Dear colleague,

The third-moment slope that you want for matching two particle-size scanners needs no ratio of error variances, but it does assume that each scanner's error is independent of the true size of the particle. Here I let the error variance depend on size, keep the other premises, and derive what happens to the slope. To first order its relative shift is the difference of two numbers, one for each scanner: the covariance of that scanner's error variance with the true size, divided by the third central moment of the sizes. I then evaluate the shift for a model population of defects with a right-skewed size distribution.

## The model and its premises

Let $\xi$ be the true diameter of a particle drawn at random from the population. Both scanners read every particle, and no pair of readings is discarded on account of its values. The first scanner defines the size scale, and the second has an offset $a$ and a slope $b$ against it:

$$x=\xi+\delta,\qquad y=a+b\,\xi+\varepsilon. \tag{1}$$

Write $E$ for the expectation, $\mu=E[\xi]$ for the mean diameter and $u=\xi-\mu$ for the deviation from it. The variance is $\sigma^2=E[u^2]$ and the third central moment is $\kappa=E[u^3]$. For any three random quantities define

$$K(p,q,w)=E\big[(p-E[p])(q-E[q])(w-E[w])\big],$$

which is also their third joint cumulant. I take $b\neq0$ and $\kappa\neq0$, and I require finite third absolute moments of $\xi$, $\delta$ and $\varepsilon$. The premises about the errors are these:

1. At each true size, both errors have zero mean: $E[\delta\mid\xi]=E[\varepsilon\mid\xi]=0$.
2. At each true size, $\delta$ and $\varepsilon$ are independent of each other.
3. The distribution of each error is the same at every true size.

Together they say that $\xi$, $\delta$ and $\varepsilon$ are mutually independent and that the errors have zero mean. Premise 3 is the one I shall drop.

## Where the assumption enters

By premise 1 the centred readings are $X=x-E[x]=u+\delta$ and $Y=y-E[y]=bu+\varepsilon$, so the offset has disappeared. Multiplying out $X^2Y$ and $XY^2$ gives

$$\begin{aligned}
K(x,x,y)={}&b\kappa+bE[u\delta^2]\\
&+E[u^2\varepsilon]+2bE[u^2\delta]+2E[u\delta\varepsilon]+E[\delta^2\varepsilon],\\
K(x,y,y)={}&b^2\kappa+E[u\varepsilon^2]\\
&+b^2E[u^2\delta]+2bE[u^2\varepsilon]+2bE[u\delta\varepsilon]+E[\delta\varepsilon^2].
\end{aligned}$$

Average each term first at fixed $\xi$ and then over $\xi$. In the second line of each expression, every term contains at least one error to the first power. Premise 2 lets its conditional mean be factored out, and premise 1 makes that mean zero. These eight terms therefore vanish without premise 3.

The terms $E[u\delta^2]$ and $E[u\varepsilon^2]$ remain. Define the error variances at a given size, with the second referred to the scale of the first scanner:

$$v_x(\xi)=E[\delta^2\mid\xi],\qquad v_y(\xi)=\frac{E[\varepsilon^2\mid\xi]}{b^2}.$$

With $C_x=E[u\,v_x(\xi)]$ and $C_y=E[u\,v_y(\xi)]$, the covariances of these variances with the true size, the two moments become

$$K(x,x,y)=b\,(\kappa+C_x),\qquad K(x,y,y)=b^2(\kappa+C_y). \tag{2}$$

This is the step at which premise 3 is used. It makes $v_x$ and $v_y$ constants, and since $E[u]=0$ it gives $C_x=C_y=0$. The ratio

$$b_3\equiv\frac{K(x,y,y)}{K(x,x,y)} \tag{3}$$

is then $b^2\kappa/(b\kappa)=b$, whatever the two error variances are. The conditions $b\neq0$ and $\kappa\neq0$ keep the denominator from vanishing. The errors need not be Gaussian or symmetric, because neither $E[\delta^3]$ nor $E[\varepsilon^3]$ occurs in the expansion.

## The correction

Without premise 3, equation (2) still holds. Introduce the dimensionless numbers

$$\eta_x=\frac{C_x}{\kappa},\qquad \eta_y=\frac{C_y}{\kappa}.$$

Provided $\eta_x\neq-1$, the ratio (3) and its relative shift $\Delta$ are

$$b_3=b\,\frac{1+\eta_y}{1+\eta_x},\qquad \Delta\equiv\frac{b_3}{b}-1=\frac{\eta_y-\eta_x}{1+\eta_x}. \tag{4}$$

The term of first order in the $\eta$'s separates from the remainder as

$$\Delta=\Delta_1-\frac{\eta_x\,\Delta_1}{1+\eta_x},\qquad \Delta_1=\eta_y-\eta_x=\frac{C_y-C_x}{\kappa}. \tag{5}$$

Thus $\Delta_1$ is the first correction, and it differs from the full shift by the factor $1+\eta_x$. The shift vanishes if and only if $C_x=C_y$. Two scanners with the same size dependence of their variances, on the common scale, still give the true slope.

The signs follow from writing the covariance with two independent draws $\xi_1$ and $\xi_2$ from the population:

$$C_x=\tfrac12E\big[(\xi_1-\xi_2)\big(v_x(\xi_1)-v_x(\xi_2)\big)\big].$$

If the variance does not decrease with size, the two factors never have opposite signs, so $C_x\ge0$. The same holds for $C_y$. For a right-skewed population, $\kappa>0$, both $\eta$'s are then non-negative. Noise that grows with size in the first scanner pulls the slope down, and such noise in the second scanner pushes it up.

## Noise with a floor and a proportional part

As a model of the scanners, take

$$v_x=s_x^2+r_x^2\,\xi^2,\qquad v_y=s_y^2+r_y^2\,\xi^2. \tag{6}$$

Here $s_x$ and $s_y$ are constant noise floors, and $r_x$ and $r_y$ are the relative standard deviations of the parts proportional to size. The floors have no covariance with $\xi$ and drop out. For the rest, $\xi^2=\mu^2+2\mu u+u^2$ gives $E[u\,\xi^2]=2\mu\sigma^2+\kappa$. In terms of the relative width $c=\sigma/\mu$ and the skewness $\gamma=\kappa/\sigma^3$,

$$\eta_x=G\,r_x^2,\qquad \eta_y=G\,r_y^2,\qquad G=1+\frac{2}{c\,\gamma}. \tag{7}$$

The first correction is therefore

$$\Delta_1=G\,(r_y^2-r_x^2). \tag{8}$$

The scanners enter (8) through the difference of their squared relative noises, and the population enters through the gain $G$. For a right-skewed population $G$ exceeds 1, and it grows without bound as the product of width and skewness goes to zero.

For the defects I assume a lognormal distribution of diameters, whose moments are

$$E[\xi^n]=\mu^n(1+c^2)^{n(n-1)/2}.$$

From $\kappa=E[\xi^3]-3\mu E[\xi^2]+2\mu^3$ one finds $\kappa=\mu^3c^4(3+c^2)$, so that

$$\gamma=c\,(3+c^2),\qquad G=1+\frac{2}{c^2(3+c^2)}=\frac{(1+c^2)(2+c^2)}{c^2(3+c^2)}. \tag{9}$$

The gain falls steadily as the population widens, and for $c\to0$ it behaves as $2/(3c^2)$.

To see how much the third moments still gain you, compare them with the least-squares slope of $y$ on $x$. Premises 1 and 2 give the second central moments

$$S_{xx}=\sigma^2+E[v_x],\qquad S_{xy}=b\sigma^2,\qquad S_{yy}=b^2\big(\sigma^2+E[v_y]\big).$$

With (6) and $E[\xi^2]=\mu^2(1+c^2)$, the least-squares slope is

$$b_{\rm LS}=\frac{S_{xy}}{S_{xx}}=\frac{b}{1+\lambda},\qquad \lambda=\frac{s_x^2}{\mu^2c^2}+r_x^2\,\frac{1+c^2}{c^2}. \tag{10}$$

By (7) and (9), $\eta_x$ equals the second term of $\lambda$ multiplied by $(2+c^2)/(3+c^2)$, a factor between 2/3 and 1. For lognormal sizes, then, going from (10) to (4) removes the floor's contribution to the denominator but keeps at least two thirds of the proportional contribution. It also puts the second scanner's proportional noise into the numerator.

## How large the shift is

All parameters here are assumed values of a model, and the results belong to that model. I assume a mean diameter of 50 nm, a relative width $c$ of 0.3 and a true slope $b$ of 1.05. The assumed floors are 2 nm for the first scanner and 2 nm for the second. The assumed relative noises are 0.08 for $r_x$ and 0.04 for $r_y$.

Equation (9) gives a skewness of 0.927 and a gain of 8.19. Hence $\eta_x$ is 0.0524 and $\eta_y$ is 0.0131. The first correction (8) is −3.93 %, and the full shift (4) is −3.74 %. The third-moment ratio takes the value 1.011 in place of 1.05.

If you draw the matching line through the mean readings with slope $b_3$, it misses the mean reading of the second scanner at true size $\xi$ by $(b_3-b)(\xi-\mu)$. For a particle of twice the mean diameter, the line lies 1.96 nm too low.

The table adds a narrower and a wider population, both assumed, with the same mean diameter and the same scanners.

| Width $c$ | Skewness $\gamma$ | Gain $G$ | $\Delta_1$ (%) | $\Delta$ (%) | $b_{\rm LS}/b-1$ (%) |
|---|---|---|---|---|---|
| 0.15 | 0.453 | 30.4 | −14.6 | −12.2 | −26.6 |
| 0.3 | 0.927 | 8.19 | −3.93 | −3.74 | −8.70 |
| 0.6 | 2.02 | 2.65 | −1.27 | −1.25 | −2.78 |

In all three rows the third-moment slope is closer to $b$ than the least-squares slope. That ordering depends on which scanner is the noisier. Exchange the values of $r_x$ and $r_y$ in the middle row, and $b_3$ is too high by 3.88 %, while $b_{\rm LS}$ is too low by 3.58 %. The third-moment slope is then the farther of the two from the truth.

How far does each slope stray from $b$ as the width of the population changes? The plot shows $\Delta$, $\Delta_1$ and $b_{\rm LS}/b-1$ against $c$ for lognormal sizes with the same mean diameter and floors, at $r_x$ = 0.08 and $r_y$ = 0.04, and also $\Delta$ and $b_{\rm LS}/b-1$ with these two values exchanged. Every shift grows in magnitude as the population narrows, as does the gap between $\Delta_1$ and $\Delta$, and the exchange reverses the sign of $\Delta$ while the least-squares slope stays too low.

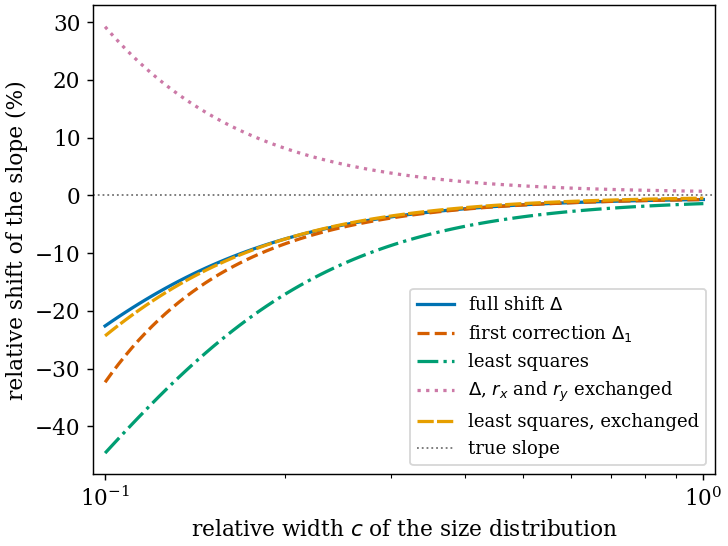

## The shift against the sampling error

Suppose you measure $N$ independently drawn particles and form $\hat b_3$ from the sample moments, taken about the sample means. By the law of large numbers $\hat b_3$ converges to $b_3$, so more particles do not reduce the shift. They reduce the scatter about $b_3$, which I now compute for finite sixth moments.

Let a bar denote a sample average. To first order in $\bar X$ and $\bar Y$, centring on the sample means gives

$$\begin{aligned}
\hat K(x,x,y)&\simeq\overline{X^2Y}-2S_{xy}\bar X-S_{xx}\bar Y,\\
\hat K(x,y,y)&\simeq\overline{XY^2}-2S_{xy}\bar Y-S_{yy}\bar X.
\end{aligned}$$

Linearising the ratio of these two about $b_3$ makes $\hat b_3-b_3$ the sample average of

$$\psi=\frac{XY^2-2S_{xy}Y-S_{yy}X-b_3\big(X^2Y-2S_{xy}X-S_{xx}Y\big)}{K(x,x,y)}.$$

The mean of $\psi$ is zero by (3). The central limit theorem then gives the large-$N$ standard error $\sqrt{E[\psi^2]/N}$. This equals the magnitude of the shift at

$$N_*=\frac{E[\psi^2]}{(b_3-b)^2}. \tag{11}$$

To evaluate $E[\psi^2]$ I assume in addition that the errors are Gaussian at each size, with the variances (6). Averaging over the errors and the lognormal sizes, with the parameters of the middle row, gives 1.64 for $E[\psi^2]$ and about 1100 for $N_*$. With 20000 particles the large-$N$ standard error of the slope is 0.0091, and the shift amounts to 4.3 standard errors. At that sample size the shift is the larger of the two errors.

## What you need to know about the scanners

Within model (6), an upper limit on the relative noises bounds the shift even if their values are unknown. If $\kappa>0$ and neither $r_x$ nor $r_y$ exceeds $r_{\max}$, then (4) and (7) give

$$\frac{1}{1+G\,r_{\max}^2}\le\frac{b_3}{b}\le1+G\,r_{\max}^2,$$

and therefore $|\Delta|\le G\,r_{\max}^2$. A tolerance $\tau$ on the relative shift is met whenever $r_{\max}\le\sqrt{\tau/G}$. For a tolerance of 1 % and the population of the middle row, it suffices that both proportional noises stay at or below 3.49 %. The floors are unrestricted.

You can also measure the correction without model (6). Scan each particle a second time on both scanners, obtaining $x'$ and $y'$, which obey (1) with the same $a$ and $b$. Extend premises 1 and 2 to all four errors, so that at each true size they have zero mean and are mutually independent. This requires that no part of a particle's error repeats from one scan to the next.

At fixed $\xi$, the mean of a product of three distinct centred readings is now the product of their conditional means. No squared error appears, and

$$K(x,x',y)=b\kappa,\qquad K(x,y,y')=b^2\kappa.$$

Comparison with (2) gives both correction terms and the slope itself:

$$\eta_x=\frac{K(x,x,y)}{K(x,x',y)}-1,\qquad \eta_y=\frac{K(x,y,y)}{K(x,y,y')}-1,\qquad b=\frac{K(x,y,y')}{K(x,x',y)}.$$

These relations need $b\neq0$, $\kappa\neq0$, finite third moments and the extended premises 1 and 2, and they hold for any dependence of the two error variances on particle size.